Cramér–Rao bound on the final depth from an interferometric etch fringe

Result

A trench is etched at constant rate while light of vacuum wavelength λ is reflected at normal incidence from the wafer surface and from the trench floor. The gas in the trench has refractive index n. The recorded fringe has amplitude A (half its peak-to-valley height) and carries independent Gaussian noise of standard deviation σ per sample. From N uniformly spaced samples that span many fringes, with the rate and the phase of the fringe unknown, every unbiased estimate of the depth at the last sample has a standard deviation that obeys, to leading order in large N,

sd(d_last) ≥ [λ/(4πn)] (σ/A) √(8/N).   (1)

The corresponding bound for the depth at the middle of the record is half as large:

sd(d_mid) ≥ [λ/(4πn)] (σ/A) √(2/N).   (2)

Both are cases of one formula. Let x be the time measured from the middle of the record in units of the record length, so that x = 0 is the middle and x = 1/2 the end. Then

sd(d(x)) ≥ [λ/(4πn)] (σ/A) √[2(1 + 12x²)/N].   (3)

"To leading order" means that √N times the Cramér–Rao bound tends to √N times the right-hand side as N → ∞ at a fixed phase advance per sample.

Premises and conventions

P1. Depth d is the distance from the wafer surface, which stays fixed, to the trench floor. The floor beam travels the extra path 2nd, so the phase between the two beams is

φ = κd + ψ, with κ = 4πn/λ.   (4)

The constant ψ collects the reflection phases and is known. One fringe, a change of φ by 2π, corresponds to a depth change of λ/(2n).

P2. The samples k = 0, 1, …, N − 1 are taken at equal time intervals τ, and the etch rate r > 0 is constant. The depth at the middle of the record, d_mid, and the rate r are both unknown. The unknown phase of the fringe is therefore an unknown depth offset.

P3. The signal is y_k = μ_k + w_k with μ_k = B + A cos φ_k. The background B and the amplitude A > 0 are constant. The w_k are independent Gaussian variables of mean zero and variance σ².

P4. The phase advance per sample, δ = κrτ, satisfies 0 < δ < π. It is held fixed as N → ∞, so the number of fringes in the record grows in proportion to N.

P5. The fringe order is known, so that a depth and not merely a depth modulo λ/(2n) is estimated. The estimate is unbiased for all parameter values in an open neighbourhood of the true ones and has finite variance.

Proof

Step 1. Centred parameters

Define the centred and scaled time of sample k,

x_k = [k − (N − 1)/2]/N.

It lies between −1/2 and 1/2. The phase at sample k is

φ_k = θ + ηx_k, with θ = κd_mid + ψ and η = Nδ.   (5)

The depth at position x is d(x) = (θ + ηx − ψ)/κ. Since κ and ψ are known, an unbiased estimate of d(x) is equivalent to an unbiased estimate of φ(x) = θ + ηx, and

sd(d(x)) = sd(φ(x))/κ = [λ/(4πn)] sd(φ(x)).   (6)

It remains to bound the variance of an estimate of θ + ηx.

Step 2. The Cramér–Rao inequality for this signal

Let p = (θ, η, A, B) be the unknown parameters and write ∂_i for the derivative with respect to p_i. The logarithm of the probability density of the data is −Σ(y_k − μ_k)²/(2σ²) plus a constant. Its derivatives, the scores, are

S_i = (1/σ²) Σ w_k ∂_iμ_k.

They have mean zero. Because the w_k are independent with variance σ², their covariance matrix is

J_ij = E[S_iS_j] = (1/σ²) Σ ∂_iμ_k ∂_jμ_k.   (7)

Let T be an unbiased estimate of a quantity q(p), and let g_i = ∂_iq. The first claim is E[TS_i] = g_i. To prove it, change p_i by h, let Δ_k be the resulting change of μ_k, and let L be the ratio of the changed density to the original one. Unbiasedness at both parameter values gives

E[T(L − 1)/h] = [q(p + h) − q(p)]/h,

where p + h stands for the changed parameters. The right-hand side tends to g_i as h → 0. On the left, Gaussian integration gives

E[(L − 1)²] = exp(ΣΔ_k²/σ²) − 1,
E[(L − 1)S_i] = ΣΔ_k ∂_iμ_k/σ².

Since Δ_k/h → ∂_iμ_k, these two relations yield

E[((L − 1)/h − S_i)²] → J_ii − 2J_ii + J_ii = 0.

By the Cauchy–Schwarz inequality and the finite variance of T, E[T(L − 1)/h] tends to E[TS_i]. Hence E[TS_i] = g_i.

Now let J be invertible and put v = J⁻¹g. A variance cannot be negative, so

0 ≤ Var(T − Σv_iS_i) = Var(T) − 2vᵀg + vᵀJv = Var(T) − gᵀJ⁻¹g.

Therefore

Var(T) ≥ gᵀJ⁻¹g.   (8)

Step 3. The information matrix

The derivatives of the mean signal are

∂μ_k/∂θ = −A sin φ_k,
∂μ_k/∂η = −A x_k sin φ_k,
∂μ_k/∂A = cos φ_k,
∂μ_k/∂B = 1.

With sin²φ = (1 − cos 2φ)/2, the elements that involve θ and η alone are

J_θθ = (A²/2σ²) Σ(1 − cos 2φ_k),
J_θη = (A²/2σ²) Σx_k(1 − cos 2φ_k),
J_ηη = (A²/2σ²) Σx_k²(1 − cos 2φ_k).   (9)

The non-oscillating sums follow from the symmetry of the x_k about zero and from the sum of squares:

(1/N) Σ1 = 1,
(1/N) Σx_k = 0,
(1/N) Σx_k² = (1 − 1/N²)/12.   (10)

Step 4. The oscillating sums vanish after division by N

For a phase advance ν that is not a multiple of 2π, the geometric series gives, for M consecutive terms and any starting phase α,

Σ cos(α + νk) = [sin(Mν/2)/sin(ν/2)] cos(α + (M − 1)ν/2), k = 0, …, M − 1.

The same formula holds with sine in place of cosine on the left and in the last factor. Every such partial sum is thus at most C = 1/|sin(ν/2)| in magnitude.

Let c_k be the oscillating terms, C_k their partial sums up to k, and a_k a set of weights. Summation by parts gives

Σa_kc_k = a_{N−1}C_{N−1} − Σ(a_{k+1} − a_k)C_k,

where the last sum runs from k = 0 to N − 2. Hence

|Σa_kc_k| ≤ C [|a_{N−1}| + Σ|a_{k+1} − a_k|].

For the weights 1, x_k and x_k² the bracket is at most 1, 3/2 and 3/4, because |x_k| < 1/2 and x_k² falls and rises once. All oscillating sums are therefore at most 3C/2 in magnitude. Divided by N, they tend to zero.

In (9) the advance is ν = 2δ. For the elements that couple θ or η to A, the product sin φ_k cos φ_k = (sin 2φ_k)/2 has the same advance. For those that couple θ, η or A to B, the terms sin φ_k and cos φ_k have the advance ν = δ. Premise P4 makes sin δ and sin(δ/2) nonzero, so C is finite in every case.

With (10), and with cos²φ = (1 + cos 2φ)/2 for the amplitude, the matrix J/N tends to a diagonal matrix with the elements

A²/(2σ²) for θ, A²/(24σ²) for η, 1/(2σ²) for A, 1/σ² for B.   (11)

This limit is invertible, so J is invertible for all sufficiently large N, and NJ⁻¹ tends to the inverse of the limit. The matrix has no coupling between the phase parameters and A or B in the limit. Knowing the amplitude and the background in advance therefore leaves the leading-order bound unchanged.

An unknown σ also leaves it unchanged. The score for σ is Σ(w_k²/σ³ − 1/σ). Its product with a phase score contains odd powers of Gaussian noise, whose mean is zero, so the coupling vanishes for every N.

Step 5. The bound at an arbitrary position

For the quantity θ + ηx the gradient is g = (1, x, 0, 0). Equations (8) and (11) give

N gᵀJ⁻¹g → (σ²/A²)(2 + 24x²) = 2(σ²/A²)(1 + 12x²).   (12)

Division by N, the square root and (6) yield (3).

The last sample has x = (N − 1)/(2N), which tends to 1/2. There the factor is 2(1 + 3) = 8, which proves (1). At x = 0 the factor is 2, which proves (2). The ratio of the two standard deviations is √(8/2) = 2. ∎

Consequences

Cost of the unknown rate. If r is known, θ is the remaining phase parameter and the factor is 2 at every x. The unknown rate thus raises the bound at the last sample by a factor of 2. In the variance, one quarter comes from the phase at the middle and three quarters from the rate.

The leading-order bound on sd(d(x)), divided by its value (2) at the middle of the record, is plotted against the position x for an unknown and for a known rate. This ratio does not depend on λ, n, σ/A or N. The two curves touch at the middle; with the rate unknown, the bound rises towards both ends of the record, where it is twice as large.

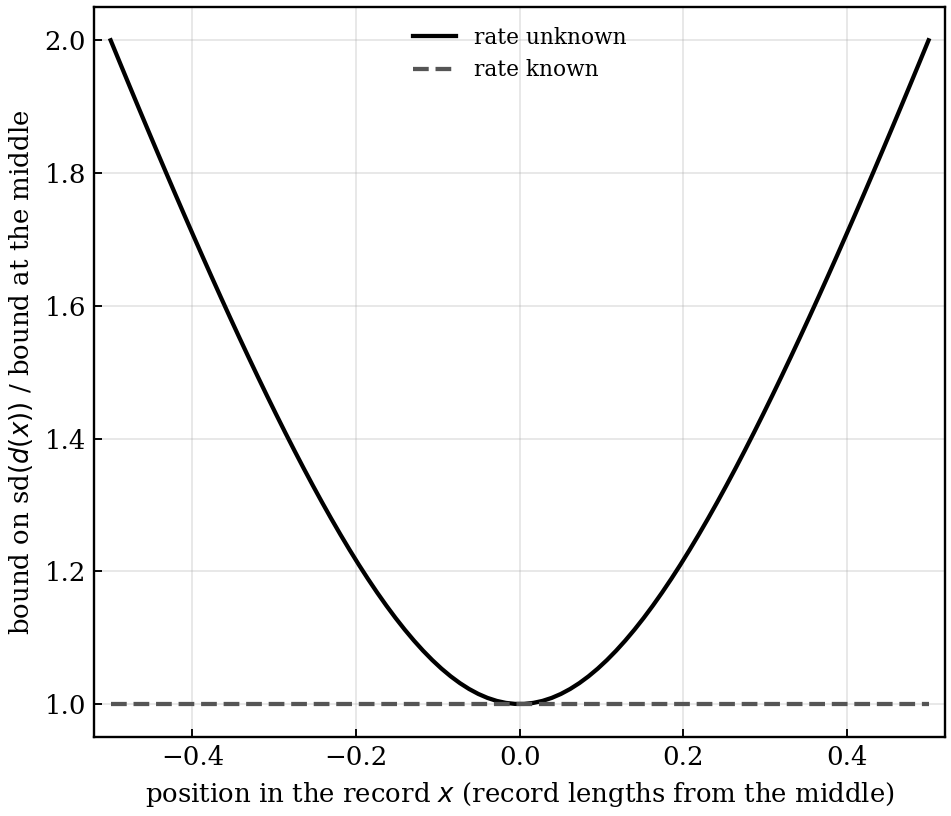

Depth gained during the record. The change of phase from the first sample to the last is η(N − 1)/N. Its gradient has one nonzero element, which tends to 1, and (11) gives

sd(d_last − d_first) ≥ [λ/(4πn)] (σ/A) √(24/N).   (13)

This is √3 times the bound (1). It also applies to the final depth when the depth at the first sample is known but the optical constant ψ is not: the final depth is then the known starting depth plus the gain, and the absolute phase carries no depth information.

Forecast of an end point. If the rate stays constant for a further f record lengths after the last sample, x = 1/2 + f and the factor 8 in (1) becomes 8 + 24f + 24f².

Samples required. For the leading-order bound (1) not to exceed a chosen depth error s, the record needs

N ≥ 8 [λσ/(4πnAs)]².

Numerical illustration: silicon trench fringes

The given data are λ = 405 nm, n = 1, A/σ = 3 and N = 2000. The conversion from phase to depth is λ/(4πn) = 32.2 nm per radian, and one fringe corresponds to 202 nm of depth. The leading-order bounds are:

Depth at the last sample, (1): 0.679 nm
Depth at the middle of the record, (2): 0.340 nm
Depth gained during the record, (13): 1.18 nm

A model record tests the large-N step. It has an assumed etch rate of 10 nm/s, an assumed sampling interval of 1 s and an assumed phase θ of 0.7 rad, modulo 2π, at its middle. The phase advance per sample is then δ = 0.310 rad, which lies between 0 and π, and the record spans 98.7 fringes.

Summing all elements of (7) over the 2000 samples by the geometric series of Step 4 and its derivatives with respect to ν, with A and B unknown, and inverting the full four-parameter matrix gives 0.679 nm for the last sample. This differs from the leading-order value by 0.059 %. For the stated fringe data, the leading-order lower bound on the standard deviation of the final trench depth is 0.679 nm.